# Two decay lengths of coupled spin and orbital diffusion: an inverse problem

A Cr film sends a current of orbital angular momentum into an adjacent Pt layer, where spin–orbit coupling converts part of it into a spin current. Three lengths describe the conversion layer: a spin relaxation length $\lambda_s$, an orbital relaxation length $\lambda_\ell$ and a conversion length $\lambda_c$. We shall infer all three, with their errors, from the currents at two depths. Here "Cr" and "Pt" name the layers of a model, the readings are made up for the exercise, and the inferred lengths are the model's and not those of the metals. At each **Predict**, write down an answer before reading on.

## 1. The model and the readings

The Cr film lies at $z<0$ and the Pt layer at $z>0$. The spin and orbital accumulations $s$ and $\ell$ are the excess densities of the two kinds of angular momentum, taken along one fixed axis and measured in the same unit. A prime means $\partial/\partial z$. The model assumes the following.

1. Both accumulations diffuse with the same constant $D$, so the currents along $z$ are $j_s=-Ds'$ and $j_\ell=-D\ell'$.
2. The Pt layer is uniform, responds linearly and has no source of its own. The accumulations relax at the rates $D/\lambda_s^2$ and $D/\lambda_\ell^2$.
3. Conversion is symmetric: one coefficient, of magnitude $D/\lambda_c^2$, couples $s$ to $\ell$ and $\ell$ to $s$.
4. The state is steady, the Pt layer is semi-infinite, and both currents vanish as $z\to\infty$.
5. The Cr film injects a pure orbital current: $j_s(0)=0$ and $j_\ell(0)=j_0$.

With $a=1/\lambda_s^2$, $b=1/\lambda_\ell^2$ and $c=\pm1/\lambda_c^2$, the balance equations are

$$\partial_t s=D(s''-as+c\ell),\qquad \partial_t\ell=D(\ell''-b\ell+cs).\tag{1}$$

In this convention $c>0$ means that a positive orbital accumulation feeds a positive spin accumulation. Set the time derivatives to zero and differentiate once with respect to $z$. The currents then obey

$$\mathbf j''=M\mathbf j,\qquad \mathbf j=\begin{pmatrix}j_s\\ j_\ell\end{pmatrix},\qquad M=\begin{pmatrix}a&-c\\-c&b\end{pmatrix},\tag{2}$$

from which $D$ has dropped out.

The readings have the form that a depth-resolved transport calculation would deliver. They are taken at depths $d$ and $2d$, with $d$ = 3 nm.

| Depth | Orbital current $j_\ell/j_0$ | Spin current $j_s/j_0$ |
|---|---|---|
| $d$ | $p$ = 0.538 | $q$ = 0.125 |
| $2d$ | $w$ = 0.307 | $u$ = 0.099 |

Each reading has an independent standard error $\sigma$ = 0.002, rounding included. We take $d$ and $j_0$ as free of error. Errors are propagated to first order, so a quantity $f$ computed from the readings $y_i$ has the variance

$$\sigma_f^2=\sigma^2\sum_i\left(\frac{\partial f}{\partial y_i}\right)^2.\tag{3}$$

> **Predict.** If the orbital current decayed as a single exponential, what would $w$ be? Do the readings allow that?

A single exponential falls by the same factor over each interval $d$, which would make $w$ equal to $p^2$ = 0.289. The reading lies higher by 0.0176. By Eq. (3) this difference has the standard error $\sigma\sqrt{1+4p^2}$ = 0.0029, so the excess is more than five standard errors. The apparent decay length is $-d/\ln p$ = 4.84 nm over the first interval and $d/\ln(p/w)$ = 5.35 nm over the second. One length does not describe the readings.

## 2. The normal modes

> **Predict.** Without coupling the decay lengths are $\lambda_s$ and $\lambda_\ell$. Does the coupling draw them together or push them apart?

Insert $\mathbf j=\mathbf v\,e^{-z/\lambda}$ into Eq. (2). This gives $M\mathbf v=\kappa\mathbf v$ with $\kappa=1/\lambda^2$, and a nonzero $\mathbf v$ requires $(a-\kappa)(b-\kappa)-c^2=0$. The two roots are

$$\kappa_{1,2}=\frac1{\lambda_{1,2}^2}=\frac12\left[a+b\mp\sqrt{(a-b)^2+\frac4{\lambda_c^4}}\right].\tag{4}$$

Index 1 takes the minus sign and labels the slow mode; index 2 labels the fast mode. For $c\ne0$ the square root exceeds $|a-b|$, so $\kappa_1$ lies below both $a$ and $b$, and $\kappa_2$ lies above both. The coupling pushes the lengths apart: as long as $\kappa_1>0$, the length $\lambda_1$ is longer than either relaxation length and $\lambda_2$ is shorter than either.

> **Predict.** Let the coupling grow. At what value of $\lambda_c$ does the slow mode stop decaying?

The product of the roots is the determinant of $M$:

$$\kappa_1\kappa_2=ab-c^2=\frac1{\lambda_s^2\lambda_\ell^2}-\frac1{\lambda_c^4}.\tag{5}$$

Since $\kappa_2$ is positive, $\kappa_1$ has the sign of this determinant. At $\kappa_1=0$ the slow mode is constant or linear in $z$, and for $\kappa_1<0$ it is a sine or cosine. None of these vanishes at infinity. Both modes therefore decay if and only if

$$\lambda_c^2>\lambda_s\lambda_\ell,\qquad\text{that is,}\qquad g\equiv\frac{\lambda_s\lambda_\ell}{\lambda_c^2}<1.\tag{6}$$

The same threshold governs stability in time. In an unbounded medium, Eq. (1) gives a uniform accumulation in the slow mode the time dependence $e^{-D\kappa_1t}$, which grows without any source if $g>1$.

> **Predict.** Suppose that $\lambda_1$ and $\lambda_2$ were known without error. Would they fix $\lambda_s$, $\lambda_\ell$ and $\lambda_c$?

They would not, because a symmetric $2\times2$ matrix has three independent entries. The third piece of information is the direction of its orthonormal eigenvectors. Define a mixing angle $\theta$, with $-\pi/2<\theta\le\pi/2$, and write $S=\sin\theta$ and $C=\cos\theta$:

$$\mathbf v_1=\begin{pmatrix}S\\C\end{pmatrix},\qquad \mathbf v_2=\begin{pmatrix}C\\-S\end{pmatrix}.$$

The spectral decomposition $M=\kappa_1\mathbf v_1\mathbf v_1^T+\kappa_2\mathbf v_2\mathbf v_2^T$ reads, entry by entry,

$$a=\kappa_1S^2+\kappa_2C^2,\qquad b=\kappa_1C^2+\kappa_2S^2,\qquad c=(\kappa_2-\kappa_1)SC.\tag{7}$$

Every $\theta$ gives a layer with the same two decay lengths, including the uncoupled layer at $\theta=0$. The angle has to come from the amplitudes of the currents.

## 3. From the modes to the readings

By premise 5 the injected current is $\mathbf j(0)=j_0(C\mathbf v_1-S\mathbf v_2)$. Each part decays with its own length, so

$$\frac{j_s}{j_0}=SC\left(e^{-z/\lambda_1}-e^{-z/\lambda_2}\right),\qquad \frac{j_\ell}{j_0}=C^2e^{-z/\lambda_1}+S^2e^{-z/\lambda_2}.\tag{8}$$

The spin parts of the two modes cancel at the interface. A net spin current appears inside the layer because the fast mode dies away first.

Over a distance $d$, mode $n$ is multiplied by $x_n=e^{-d/\lambda_n}$. One symmetric matrix therefore carries the currents from any depth to the next:

$$\mathbf j(z+d)=T\,\mathbf j(z),\qquad T=x_1\mathbf v_1\mathbf v_1^T+x_2\mathbf v_2\mathbf v_2^T.\tag{9}$$

It has the same eigenvectors as $M$, and its entries are

$$T_{ss}=x_1S^2+x_2C^2,\qquad T_{\ell\ell}=x_1C^2+x_2S^2,\qquad T_{s\ell}=(x_1-x_2)SC.\tag{10}$$

> **Predict.** There are four readings and three entries. Which entries can be read straight from the table, and which reading is left over?

Applying $T$ to $(0,1)^T$ gives the readings at depth $d$, so $T_{s\ell}=q$ and $T_{\ell\ell}=p$. Applying it again, to $(q,p)^T$, gives $u=T_{ss}q+qp$ and $w=q^2+p^2$. For $q\ne0$, the first of these supplies the missing entry:

$$T_{ss}=r\equiv\frac uq-p.\tag{11}$$

The second contains no unknown and is a test of the model. Its residual and the standard error of that residual are

$$\Delta=w-p^2-q^2,\qquad \sigma_\Delta=\sigma\sqrt{1+4p^2+4q^2}.\tag{12}$$

The readings give $\Delta$ = 0.0019 and $\sigma_\Delta$ = 0.0030, so they pass within one standard error. The excess over $p^2$ found in Section 1 is accounted for by $q^2$: orbital current that became spin current in the first interval and orbital current again in the second. We keep $w$ for this test and infer the parameters from $p$, $q$ and $u$.

## 4. The inversion

> **Predict.** With $T$ known, what leads back to $M$? Can you tell the sign of $c$ before calculating anything?

Diagonalise $T$, turn its eigenvalues into lengths, and rebuild $M$ with the same eigenvectors. The eigenvalues and lengths are

$$x_{1,2}=\frac12\left[p+r\pm\sqrt{(p-r)^2+4q^2}\right],\qquad \lambda_n=-\frac d{\ln x_n},\tag{13}$$

and Eq. (10) fixes the angle through

$$\cos2\theta=\frac{p-r}{x_1-x_2},\qquad \sin2\theta=\frac{2q}{x_1-x_2}.\tag{14}$$

If $q\ne0$ and $0<x_2<x_1<1$, these steps give one set of parameters and no other. Both $x_1-x_2$ and $\kappa_2-\kappa_1$ are positive, so by Eqs. (7) and (10) the coupling $c$ has the sign of $q$, which is positive here.

The readings give $r$ = 0.254, and then $x_1$ = 0.585 and $x_2$ = 0.207, both between 0 and 1. The two decay lengths are

$\lambda_1$ = 5.60 nm and $\lambda_2$ = 1.90 nm.

The mixing angle is $\theta$ = 20.7°, with $C^2$ = 0.875 and $S^2$ = 0.125. The slow mode is thus mainly orbital and the fast mode mainly spin. Equation (7) gives $a$ = 0.246 nm⁻², $b$ = 0.0623 nm⁻² and $c$ = 0.0806 nm⁻², so that

$\lambda_s$ = 2.02 nm, $\lambda_\ell$ = 4.01 nm and $\lambda_c$ = 3.52 nm.

The order $\lambda_2<\lambda_s<\lambda_\ell<\lambda_1$ agrees with Section 2. Both apparent lengths of Section 1 lie between $\lambda_\ell$ and $\lambda_1$, so taking either for the orbital relaxation length would overestimate it.

Compared with the single exponential $p^{z/d}$, the orbital current of Eq. (8) falls more slowly beyond $z=d$ and comes within one standard error of the reading $w$, which the inversion did not use. The figure shows both currents and the four readings on a logarithmic scale, for $\lambda_1$ = 5.60 nm, $\lambda_2$ = 1.90 nm and $\theta$ = 20.7°. The spin current peaks at $z$ = 3.1 nm and, once the fast mode has died away, runs parallel to the orbital current, both decaying with the length $\lambda_1$.

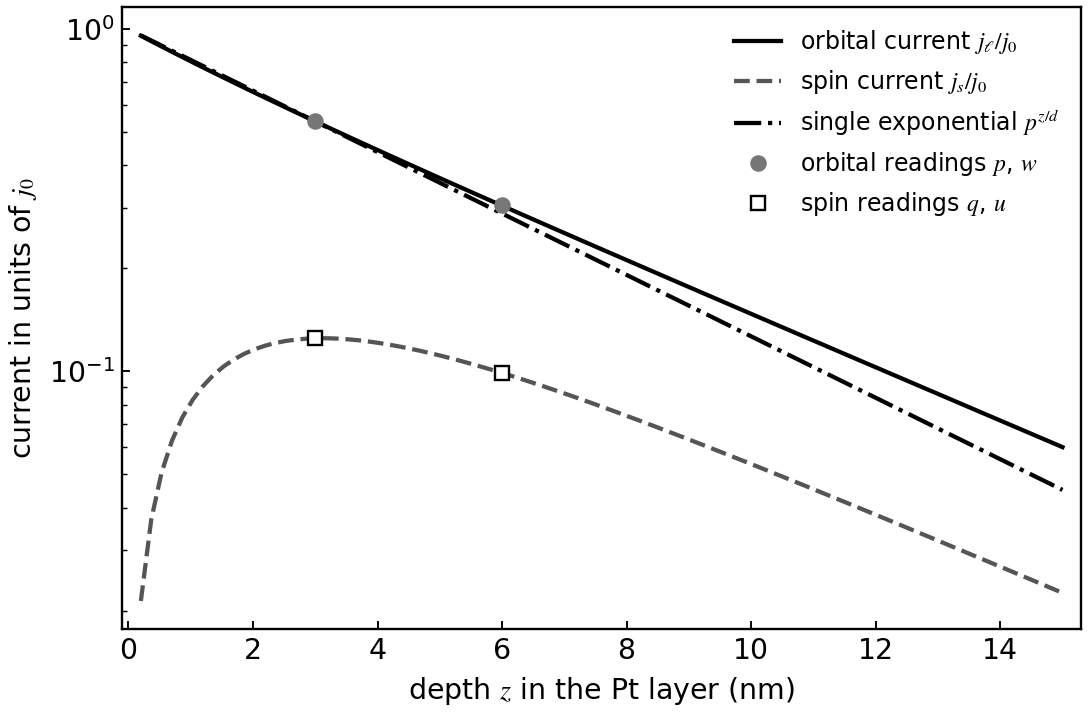

> **Predict.** The result has $\lambda_c^2$ = 12.4 nm² and $\lambda_s\lambda_\ell$ = 8.08 nm², so it satisfies Eq. (6). Is that a further test of the model?

It is not. Once $x_1$ and $x_2$ lie between 0 and 1, both $\kappa_n=(\ln x_n)^2/d^2$ are positive, and Eq. (5) forces $g<1$. The readings could have failed by putting an eigenvalue of $T$ outside that interval, or by giving a large residual $\Delta$. What the inversion adds is the distance from the threshold: $g$ = 0.652.

## 5. How the errors carry through

> **Predict.** All readings have the same absolute error. Which entry of $T$ is known worst, and which decay length suffers from it?

**From the readings to the matrix.** Small changes in the readings change the entries by

$$\delta T_{\ell\ell}=\delta p,\qquad \delta T_{s\ell}=\delta q,\qquad \delta T_{ss}=\frac{\delta u}q-\frac{u\,\delta q}{q^2}-\delta p.\tag{15}$$

By Eq. (11), $u/q$ is the trace of $T$, which equals $x_1+x_2$. Equation (3) then gives

$$\sigma_r=\sigma\sqrt{1+\frac{1+(x_1+x_2)^2}{q^2}},$$

which is 10.3 times $\sigma$. The entry $T_{ss}$ is known worst because no spin current is injected: the decay of spin is seen through the converted current $q$. At fixed decay lengths, $\sigma_r$ grows as $1/|q|$ when $q\to0$.

**From the matrix to the modes.** The eigenvectors turn according to $d\mathbf v_1/d\theta=\mathbf v_2$ and $d\mathbf v_2/d\theta=-\mathbf v_1$. Varying Eq. (9) gives

$$\delta T=\delta x_1\,\mathbf v_1\mathbf v_1^T+\delta x_2\,\mathbf v_2\mathbf v_2^T+(x_1-x_2)\,\delta\theta\,(\mathbf v_1\mathbf v_2^T+\mathbf v_2\mathbf v_1^T).$$

Multiplying from the left and right by the orthonormal eigenvectors isolates each change:

$$\begin{aligned}\delta x_1&=S^2\,\delta T_{ss}+2SC\,\delta T_{s\ell}+C^2\,\delta T_{\ell\ell},\\ \delta x_2&=C^2\,\delta T_{ss}-2SC\,\delta T_{s\ell}+S^2\,\delta T_{\ell\ell},\\ \delta\theta&=\frac{SC\,(\delta T_{ss}-\delta T_{\ell\ell})+\cos2\theta\;\delta T_{s\ell}}{x_1-x_2}.\end{aligned}\tag{16}$$

Differentiating $\lambda_n=-d/\ln x_n$ and $\kappa_n=1/\lambda_n^2$ gives

$$\frac{\delta\lambda_n}{\lambda_n}=\frac{\lambda_n}{d\,x_n}\,\delta x_n,\qquad \delta\kappa_n=-2\kappa_n\frac{\delta\lambda_n}{\lambda_n}.\tag{17}$$

The factors $\lambda_n/(d\,x_n)$ are nearly equal here: 3.19 for the slow mode and 3.07 for the fast one. The poorly known $T_{ss}$, however, enters $x_2$ with the large weight $C^2$ and $x_1$ with the small weight $S^2$. The short decay length suffers more.

**From the modes to the parameters.** Varying Eq. (7), and using $(\kappa_2-\kappa_1)\cos2\theta=a-b$, gives

$$\begin{aligned}\delta a&=S^2\,\delta\kappa_1+C^2\,\delta\kappa_2-2c\,\delta\theta,\\ \delta b&=C^2\,\delta\kappa_1+S^2\,\delta\kappa_2+2c\,\delta\theta,\\ \delta c&=SC\,(\delta\kappa_2-\delta\kappa_1)+(a-b)\,\delta\theta.\end{aligned}\tag{18}$$

The relative changes of $\lambda_s$, $\lambda_\ell$ and $\lambda_c$ are $-\delta a/2a$, $-\delta b/2b$ and $-\delta c/2c$.

Now raise one reading at a time by $\sigma$ and follow it through Eqs. (15) to (18). The three middle columns list the relative shifts. The readings are independent, so the shifts in each row add in quadrature to give the standard error in the last column.

| Length | From $p$ (%) | From $q$ (%) | From $u$ (%) | Result (nm) |
|---|---|---|---|---|
| $\lambda_1$ | 0.48 | -0.08 | 0.64 | 5.60 ± 0.04 |
| $\lambda_2$ | -0.46 | -3.81 | 4.30 | 1.90 ± 0.11 |
| $\lambda_s$ | -0.56 | -3.98 | 4.70 | 2.02 ± 0.12 |
| $\lambda_\ell$ | 0.41 | -1.22 | 0.85 | 4.01 ± 0.06 |
| $\lambda_c$ | -0.19 | -3.49 | 3.19 | 3.52 ± 0.17 |

The relative error of $\lambda_2$ is 5.8 %, more than five times the 0.8 % of $\lambda_1$. To test the linearisation on the largest entry, repeat the full inversion with $u$ raised and lowered by $\sigma$. The length $\lambda_s$ then rises by 4.75 % and falls by 4.65 %, against the first-order value of 4.70 %.

> **Predict.** The relative errors of $\lambda_s$, $\lambda_\ell$ and $\lambda_c$ are 6.2 %, 1.5 % and 4.7 %. Can they be added in quadrature to find the error of $g$?

They cannot, because the three lengths come from the same readings and their errors are correlated. The combination

$$\frac{\delta g}g=\frac{\delta\lambda_s}{\lambda_s}+\frac{\delta\lambda_\ell}{\lambda_\ell}-2\,\frac{\delta\lambda_c}{\lambda_c}$$

must be formed within each column before squaring. An error in $q$ or $u$ moves $\lambda_s$ and $\lambda_c$ in the same direction, so their contributions partly cancel. The relative error of $g$ is 2.0 %, and $g$ = 0.652 ± 0.013. Treating the lengths as independent would give 11.4 %, more than five times too much.

## 6. An error in the boundary condition

Now relax premise 5 and let the Cr film inject some spin current as well, so that $\mathbf j(0)=j_0(\varepsilon,1)^T$ with an unknown admixture $\varepsilon$.

> **Predict.** The readings passed the test of Eq. (12). Does that make $\varepsilon$ small enough to leave the error bars unaffected?

Because $T$ is symmetric, $\mathbf j(d)\cdot\mathbf j(d)=\mathbf j(0)\cdot T^2\mathbf j(0)=\mathbf j(0)\cdot\mathbf j(2d)$. In terms of the readings this is $p^2+q^2=w+\varepsilon u$. The fourth reading now determines $\varepsilon$ instead of testing the model:

$$\varepsilon=-\frac\Delta u,\qquad \sigma_\varepsilon=\frac\sigma u\sqrt{1+4p^2+4q^2+\varepsilon^2}.$$

The result, $\varepsilon$ = -0.020 ± 0.030, is compatible with zero. To see what this uncertainty does to the lengths, write the other three readings as

$$q=\varepsilon T_{ss}+T_{s\ell},\qquad p=\varepsilon T_{s\ell}+T_{\ell\ell},\qquad u=qT_{ss}+pT_{s\ell}.$$

Eliminating $T_{s\ell}$ between the first and the third gives $T_{ss}=(u-pq)/(q-\varepsilon p)$. At fixed readings, and to first order in $\varepsilon$, the entries therefore change by

$$\delta T_{ss}=\frac{rp}q\,\varepsilon,\qquad \delta T_{s\ell}=-r\varepsilon,\qquad \delta T_{\ell\ell}=-q\varepsilon.$$

These changes take the place of Eq. (15), and Eqs. (16) to (18) apply as before. An admixture $\varepsilon=\sigma_\varepsilon$ shifts $\lambda_s$ by 10.6 %, $\lambda_\ell$ by 2.9 % and $\lambda_c$ by 9.8 %. Each shift exceeds the corresponding standard error of Section 5, so passing the test is not enough.

The tabulated lengths and errors hold under premises 1 to 5, to first order in the errors of the readings. For an uncertain spin admixture to shift each of $\lambda_s$, $\lambda_\ell$ and $\lambda_c$ by less than its tabulated error, separate information on the interface must bound $|\varepsilon|$ below 0.014.